\section*{Nitride islands on Si(111): when is the surface covered fastest?}

Model a Si(111) surface under NH$_3$ at 1150 K, bare at $t=0$, on which islands of the 8$\times$8 nitride form. The premises are:
\begin{itemize}
\item Nuclei of zero radius appear independently and uniformly, at constant rate $J$ per bare area and time.
\item An island born at time $s$ spreads as a disc of radius $v(t-s)$, with the same constant $v$ for all islands. The covered region is the union of these discs.
\item The surface is unbounded.
\end{itemize}
The assumed parameters are $J=$ 10⁸ cm$^{-2}$\,s$^{-1}$ and $v=$ 10 nm/s. The coverage $\theta$ is the covered fraction of the surface.

Nucleation may be continued at rate $J$ on covered ground as well, with virtual nuclei. A virtual nucleus born at $s$ inside a disc that started at $s_0$ reaches, at time $t$, at most
\begin{equation}
v(s-s_0)+v(t-s)=v(t-s_0)
\end{equation}
from the centre of that disc. It stays inside the older disc, so the union is unchanged.

\subsection*{Wrong attempt}

\textbf{This solution is wrong.} Per unit area, $J\,ds$ nuclei are born during $ds$, and each covers $\pi v^2(t-s)^2$ at time $t$. Adding the areas gives
\begin{equation}
\theta_{\text{wrong}}=\int_0^t J\pi v^2(t-s)^2\,ds=\frac{\pi J v^2t^3}{3}.
\label{eq:wrong}
\end{equation}
The rate $\pi Jv^2t^2$ rises until the surface is full, so covering is fastest at coverage 1, at
\begin{equation}
t_{\text{wrong}}=\left(\frac{3}{\pi Jv^2}\right)^{1/3},
\end{equation}
which is 21.2 s.

\subsection*{Symptom and faulty line}

At $2t_{\text{wrong}}$, equation~\eqref{eq:wrong} gives a coverage of 8, but a fraction of the surface cannot exceed 1. The integral is correct as a sum of disc areas. The fault is its first equality, which sets that sum equal to $\theta$: ground under several overlapping discs is counted several times.

\subsection*{Mended derivation}

Call the summed area per unit surface
\begin{equation}
X(t)=\frac{\pi Jv^2t^3}{3}.
\end{equation}
Choose a fixed point. A nucleus born at $s$ covers it by time $t$ if it lies within $v(t-s)$ of the point. The number of such nuclei, virtual ones included, is Poisson distributed with mean
\begin{equation}
\int_0^t J\pi v^2(t-s)^2\,ds=X(t).
\end{equation}
The point is bare if this number is zero, which has probability $e^{-X}$. Hence
\begin{equation}
\theta(t)=1-\exp\left(-\frac{\pi Jv^2t^3}{3}\right).
\end{equation}
Differentiating twice gives
\begin{align}
\frac{d\theta}{dt}&=\pi Jv^2t^2e^{-X},\\
\frac{d^2\theta}{dt^2}&=\pi Jv^2t\left(2-\pi Jv^2t^3\right)e^{-X}.
\end{align}
The second derivative changes from positive to negative at
\begin{equation}
t_{\text{p}}=\left(\frac{2}{\pi Jv^2}\right)^{1/3},
\end{equation}
so the covering rate peaks there. At this time $X=2/3$, and
\begin{equation}
\theta(t_{\text{p}})=1-e^{-2/3},
\end{equation}
which is 0.487. This coverage does not depend on $J$ or $v$.

\subsection*{Size of the error}

For the assumed parameters, the rate peaks at 18.5 s. The wrong attempt puts the fastest covering 2.68 s too late and at coverage 1 instead of 0.487.

At $t_{\text{p}}$ itself, the summed areas give $2/3$, which is 1.37 times the true coverage of the model. At $t_{\text{wrong}}$, where the wrong attempt declares the surface full, a fraction $e^{-1}$, or 0.368, is still bare.

The coverage is plotted against time from the mended derivation and from the wrong attempt, both for $J=$ 10⁸ cm$^{-2}$\,s$^{-1}$ and $v=$ 10 nm/s. The two curves start out together, but the summed areas pass 1 at $t_{\text{wrong}}$ and keep rising, while the true coverage of the model is steepest at $t_{\text{p}}$ and then levels off below 1.

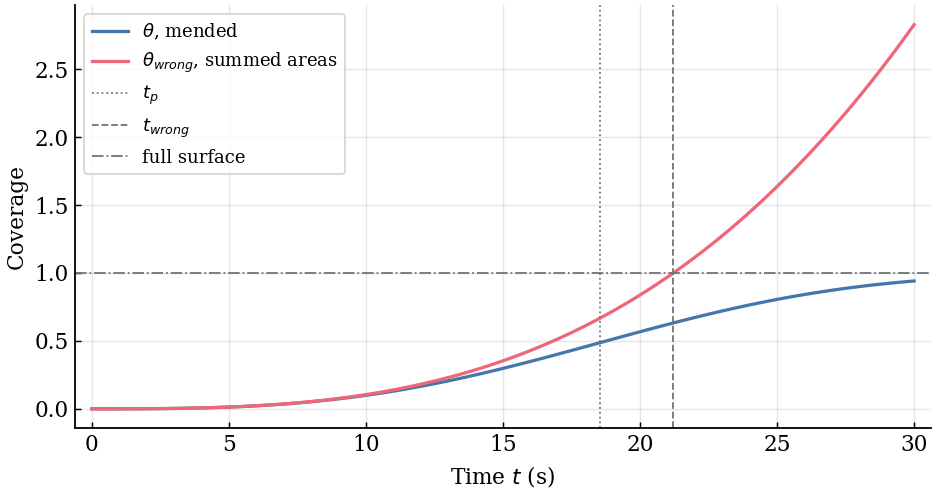

